# Reading a kinetic strength from first ionisation energies: Cs and Tl

## The problem

Two readings of the first ionisation energy, made for this exercise and rounded as data are:

| Atom | $Z$ | First ionisation energy / eV |
|---|---|---|
| Cs | 55 | 3.9 |
| Tl | 81 | 6.1 |

Each reading has an independent standard error of 0.1 eV, rounding included. Both share a calibration error, a common scale factor with a relative standard error of 2 %. All these errors have zero mean.

The model is a Thomas–Fermi atom whose kinetic energy is multiplied by an unknown strength $\lambda>0$. The value $\lambda=1$ is the ordinary Thomas–Fermi atom. The questions are:

1. Which $\lambda$, and which radius of the singly charged ion, does each reading imply in the limit of weak ionisation?
2. Can one $\lambda$ serve both atoms?

**Conventions.** Formulas are in hartree atomic units. $N$ is the number of electrons, $m=Z-N$ the ionic charge, and $E(N)$ the total energy at fixed $Z$. Electrons are treated as a continuous density $n(r)$, and $\lambda$ stays fixed while an atom is ionised. The electrostatic potential $U$ vanishes at infinity.

## From the functional to a scaled equation

The energy functional is

$$
E[n]=\frac{3\lambda}{10}(3\pi^2)^{2/3}\!\int n^{5/3}\,d^3r-\int\frac{Z}{r}\,n\,d^3r+\frac12\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .
$$

Varying $n$ at fixed $N$, with chemical potential $\mu=dE/dN$, gives

$$
\frac{\lambda}{2}(3\pi^2)^{2/3}n^{2/3}=U+\mu
\quad\Rightarrow\quad
n=\frac{1}{3\pi^2}\left[\frac{2(U+\mu)}{\lambda}\right]^{3/2}
$$

wherever $U+\mu>0$, and $n=0$ elsewhere. Write $U+\mu=Z\phi(x)/r$ with $r=bx$. Poisson's equation $\nabla^2U=4\pi n$ for $r>0$ then becomes

$$
\phi''=\frac{\phi^{3/2}}{\sqrt x},\qquad
b=\lambda\beta Z^{-1/3},\qquad
\beta=\frac12\left(\frac{3\pi}{4}\right)^{2/3}.
$$

The strength $\lambda$ has gone into the length unit and no longer appears in the differential equation.

The nucleus requires $\phi(0)=1$. The density ends at $r_0=bx_0$, where $\phi(x_0)=0$. Outside, $U=m/r$, so

$$
\mu=-\frac{m}{r_0}.
$$

Continuity of the field at the edge gives the second edge condition,

$$
-x_0\phi'(x_0)=\frac mZ .
$$

## One number describes the edge

If $\phi(x)$ solves the differential equation, so does $a^3\phi(ax)$ for any $a>0$. This homology suggests measuring distance in units of the edge radius:

$$
\phi(x)=x_0^{-3}f(t),\quad t=\frac{x}{x_0},\qquad
f''=\frac{f^{3/2}}{\sqrt t},\quad f(1)=0,\quad f'(1)=-c .
$$

The edge condition becomes $c=x_0^3\,m/Z$. Inserting $x_0=(cZ/m)^{1/3}$ into $r_0=bx_0$ gives, for any $Z$,

$$
r_0=\lambda\beta\left(\frac{c}{m}\right)^{1/3},\qquad
-\mu=\frac{m^{4/3}}{\lambda\beta c^{1/3}} .
$$

All dependence on $Z$ at fixed $m$ and $\lambda$ sits in $c$.

**How $c$ depends on $Z$.** Let $h=f/c$. Integrating its equation twice from the edge gives

$$
h(t)=1-t+\sqrt c\int_t^1 (s-t)\,\frac{h(s)^{3/2}}{\sqrt s}\,ds .
$$

Start from $t=1$ and move inwards. A larger $c$ makes $h$ larger just inside the edge. The integrand is then larger too, so $h$ stays larger all the way to $t=0$. To first order in $\sqrt c$, for instance, $h(0)=1+\pi\sqrt c/16$.

At the nucleus $f(0)=x_0^3$, hence $h(0)=x_0^3/c=Z/m$. Since $h(0)$ grows with $c$, **$c$ increases with $Z/m$**. This fact will settle the direction of the finite-$Z$ effects.

## The limiting edge constant

Now let $Z/m\to\infty$. The edge $x_0$ moves to infinity, and at fixed $x$ the ion's $\phi$ tends to that of the neutral atom. By Sommerfeld's result the neutral solution has the tail $12^2/x^3$. In the region $1\ll x\ll x_0$ the ion shares this tail, so the limiting $f$ obeys

$$
f(t)\to\frac{12^2}{t^3}\quad (t\to0),\qquad f(1)=0 .
$$

These conditions select one slope, $c\to C$. To find it, set $f=12^2t^{-3}g$. With $D=t\,d/dt$ the equation reads

$$
(D-3)(D-4)\,g=12\,g^{3/2}.
$$

A small deviation $g=1+\epsilon t^s$ requires $(s-3)(s-4)=18$, that is $s^2-7s-6=0$. The two roots are $s=\sigma$ and $s=-\eta$, with

$$
\sigma=\frac{\sqrt{7^2+24}+7}{2},\qquad
\eta=\frac{\sqrt{7^2+24}-7}{2}.
$$

The deviation $t^{-\eta}$ would destroy the tail at $t\to0$, so the limiting solution is built on $t^\sigma$. It must fall below the tail to reach zero. Put $\tau=Bt^\sigma$ with $B>0$ and expand

$$
g=1-\tau+\sum_{k\ge2}g_k\tau^k,\qquad g^{3/2}=\sum_{k\ge0}w_k\tau^k,\quad g_0=w_0=1 .
$$

The coefficients of the power follow from $g\,(g^{3/2})'=\tfrac32\,g'\,g^{3/2}$:

$$
w_k=\tfrac32g_k+h_k,\qquad
h_k=\frac1k\sum_{j=1}^{k-1}\left(\frac{5j}{2}-k\right)g_jw_{k-j}.
$$

Matching powers of $\tau$ in the differential equation gives, for $k\ge2$,

$$
g_k=\frac{12\,h_k}{(k-1)\,[\,7\sigma k+6(k+1)\,]} .
$$

The start is $g_1=-1$, $w_1=-\tfrac32$. The first coefficients are $g_2=$ 0.0355 and $g_3=$ 0.00115. Let $\tau_0$ be the first positive zero of $g$. The condition $f(1)=0$ fixes $B=\tau_0$, and differentiating $f$ at $t=1$ gives

$$
C=-12^2\,\sigma\,\tau_0\,g'(\tau_0).
$$

With terms up to $k=10$, $\tau_0=$ 1.040 and $C=$ 1071.

## Limit laws

For fixed $m$ and $Z\to\infty$, replacing $c$ by $C$ yields

$$
r_0\to\lambda\beta C^{1/3}m^{-1/3},\qquad
-\mu\to\frac{m^{4/3}}{\lambda\beta C^{1/3}} .
$$

Removing the charge $m$ from the neutral atom costs

$$
E(Z-m)-E(Z)=\int_0^m(-\mu)\,dm'\;\to\;\frac{3}{7}\,\frac{m^{7/3}}{\lambda\beta C^{1/3}} .
$$

The limit may be taken under the integral. For $m'\le m$ the ratio $Z/m'$ is at least $Z/m$, so its $c$ lies at least as close to $C$ as that of the final ion.

At $\lambda=1$ and $m=1$ the numbers are:

| Quantity | Value |
|---|---|
| $r_0$ | 9.06 bohr |
| $-\mu$ | 0.110 hartree |
| Ionisation energy | 0.0473 hartree = 1.29 eV |

None of them depends on $Z$.

**Order of the correction.** At finite $Z$ the neutral tail also carries the deviation $x^{-\eta}=x_0^{-\eta}t^{-\eta}$. At fixed $t$ this has relative size $x_0^{-\eta}$, and $x_0^3\approx CZ/m$. The relative corrections to $r_0$, $\mu$ and the ionisation energy are therefore of order $(m/Z)^{\eta/3}$, with $\eta/3=$ 0.257. For $m=1$ this power equals 0.357 at Cs and 0.323 at Tl. These are powers without their coefficients, so they give the scaling of the correction and not its value.

## Inverting the readings

Let $K$ be the limiting first ionisation energy at $\lambda=1$, and $I$ a reading. The limit law is $I=K/\lambda$, so

$$
\lambda=\frac KI .
$$

The radius follows without $\lambda$ and without $C$. For $m=1$ the energy is $\tfrac37$ of $-\mu=1/r_0$, hence

$$
r_0=\frac{3}{7I}\quad\text{(atomic units)}.
$$

## How the errors carry through

Write a reading as $I=I_{\rm true}(1+\varepsilon)$. Here $\varepsilon=\varepsilon_s+\delta/I_{\rm true}$, where $\varepsilon_s$ is the shared scale error and $\delta$ the independent error. The inferred strength is the true one divided by $1+\varepsilon$:

$$
\frac{1}{1+\varepsilon}=1-\varepsilon+\varepsilon^2-\dots
$$

**First order.** The relative error of $\lambda$ is minus that of $I$. The same holds for $r_0$. With independent standard error $u$ and shared relative standard error $s$,

$$
\left(\frac{\sigma_\lambda}{\lambda}\right)^2=\left(\frac{\sigma_{r_0}}{r_0}\right)^2=\left(\frac uI\right)^2+s^2 .
$$

**Second order.** The mean of $\lambda$ is shifted upwards by the relative amount $(\sigma_\lambda/\lambda)^2$. For Cs this is 0.11 %.

**Error of the constant.** Since $K\propto C^{-1/3}$, a relative error of $C$ enters $\lambda$ with a factor $\tfrac13$. Stopping the series at $k=8$ instead of $k=10$ changes $\lambda$ by 0.003 %, which is below the relative reading error of either atom.

The results in the weak-ionisation limit, with one standard error, are:

| | Cs | Tl |
|---|---|---|
| $\lambda$ | 0.330 ± 0.011 | 0.211 ± 0.0055 |
| $r_0$ / Å | 1.58 ± 0.051 | 1.01 ± 0.026 |

The two strengths are not independent. The shared scale error gives their relative errors the covariance $s^2$, and so the correlation coefficient 0.48.

In the ratio the scale factor cancels:

$$
\frac{\lambda_{\rm Cs}}{\lambda_{\rm Tl}}=\frac{I_{\rm Tl}}{I_{\rm Cs}},\qquad
\left(\frac{\sigma_{\rm ratio}}{\rm ratio}\right)^2=\left(\frac{u}{I_{\rm Cs}}\right)^2+\left(\frac{u}{I_{\rm Tl}}\right)^2 .
$$

Its value is 1.56 ± 0.048.

## Can one strength serve both atoms?

In the limit, a common $\lambda$ means equal true energies. A common scale factor keeps equal energies equal, so the difference of the readings would come from the independent errors. Its standard error is $\sqrt2\,u$, and the observed difference amounts to

$$
z=\frac{I_{\rm Tl}-I_{\rm Cs}}{\sqrt2\,u}
$$

standard errors, which is 15.6.

A least-squares fit says the same. With equal weights the best common energy is the mean of the readings, and the remaining sum of squares is

$$
\chi^2_{\min}=\frac{(I_{\rm Tl}-I_{\rm Cs})^2}{2u^2}=z^2 .
$$

The forced common strength would be 0.257, with $\chi^2_{\min}=$ 242 for one degree of freedom. The readings reject a common $\lambda$ in the limit model.

The plot below shows the first ionisation energy $K/\lambda$ in the limit $Z\to\infty$ at $m=1$, with the two readings as horizontal lines. The curve meets the Cs reading at $\lambda=$ 0.330 and the Tl reading at $\lambda=$ 0.211. At the forced common strength it gives 5 eV, too high for Cs and too low for Tl.

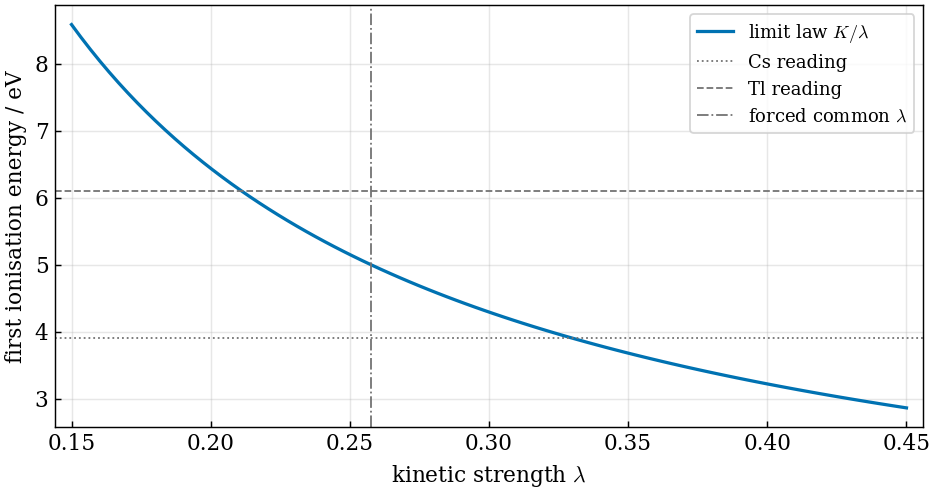

## Could finite $Z$ rescue the common strength?

The limit was used at $Z=$ 55 and 81, so the objection deserves an answer. The monotonic behaviour of $c$ gives it without a numerical solution at finite $Z$.

- **Between the atoms.** At each $m'$ between 0 and 1, a larger $Z$ means a larger $c$ and so a smaller $-\mu$. After integration, the first ionisation energy at fixed $\lambda$ *decreases* with $Z$. A common $\lambda$ would put Tl below Cs. The readings show the opposite order, so the disagreement is at least $z$ standard errors.
- **For each strength.** At finite $Z$, $c<C$, so the energy at given $\lambda$ lies above $K/\lambda$. To reproduce the same reading, $\lambda$ must exceed $K/I$. The tabulated strengths are lower bounds within the Thomas–Fermi model, apart from reading errors.
- **For each radius.** For $m'<1$ the value of $c$ exceeds that of the final ion, so $-\mu(m')<m'^{4/3}/r_0$. Integration gives $I<3/(7r_0)$, hence $r_0<3/(7I)$. The tabulated radii are upper bounds in the same sense.
- **For the ratio.** Let $F(Z)$ be the finite-$Z$ energy at $\lambda=1$, so that $I=F(Z)/\lambda$. Then $\lambda_{\rm Cs}/\lambda_{\rm Tl}=[F(Z_{\rm Cs})/F(Z_{\rm Tl})]\,I_{\rm Tl}/I_{\rm Cs}$, and the bracket exceeds 1. Finite $Z$ drives the two strengths further apart.

The bounds also show what may not be concluded. Both readings lie above the limit of 1.29 eV, but so does every finite-$Z$ energy at $\lambda=1$. Exceeding the limit does not by itself exclude $\lambda=1$ for a single atom. The order of the two atoms excludes a common value.

## A follow-up reading that needs no $\lambda$

One reading per atom fixes one strength per atom and leaves nothing to test the limit law itself. A second ionisation energy does. In the limit, removing two electrons costs $2^{7/3}$ times as much as removing one, so

$$
I_2=\left(2^{7/3}-1\right)I_1 .
$$

Both $\lambda$ and $C$ have dropped out. The limit model predicts 15.8 ± 0.51 eV for Cs and 24.6 ± 0.64 eV for Tl. A reading of $I_2$ that disagrees with its prediction cannot be repaired by changing that atom's $\lambda$, because the strength multiplies both energies by the same factor.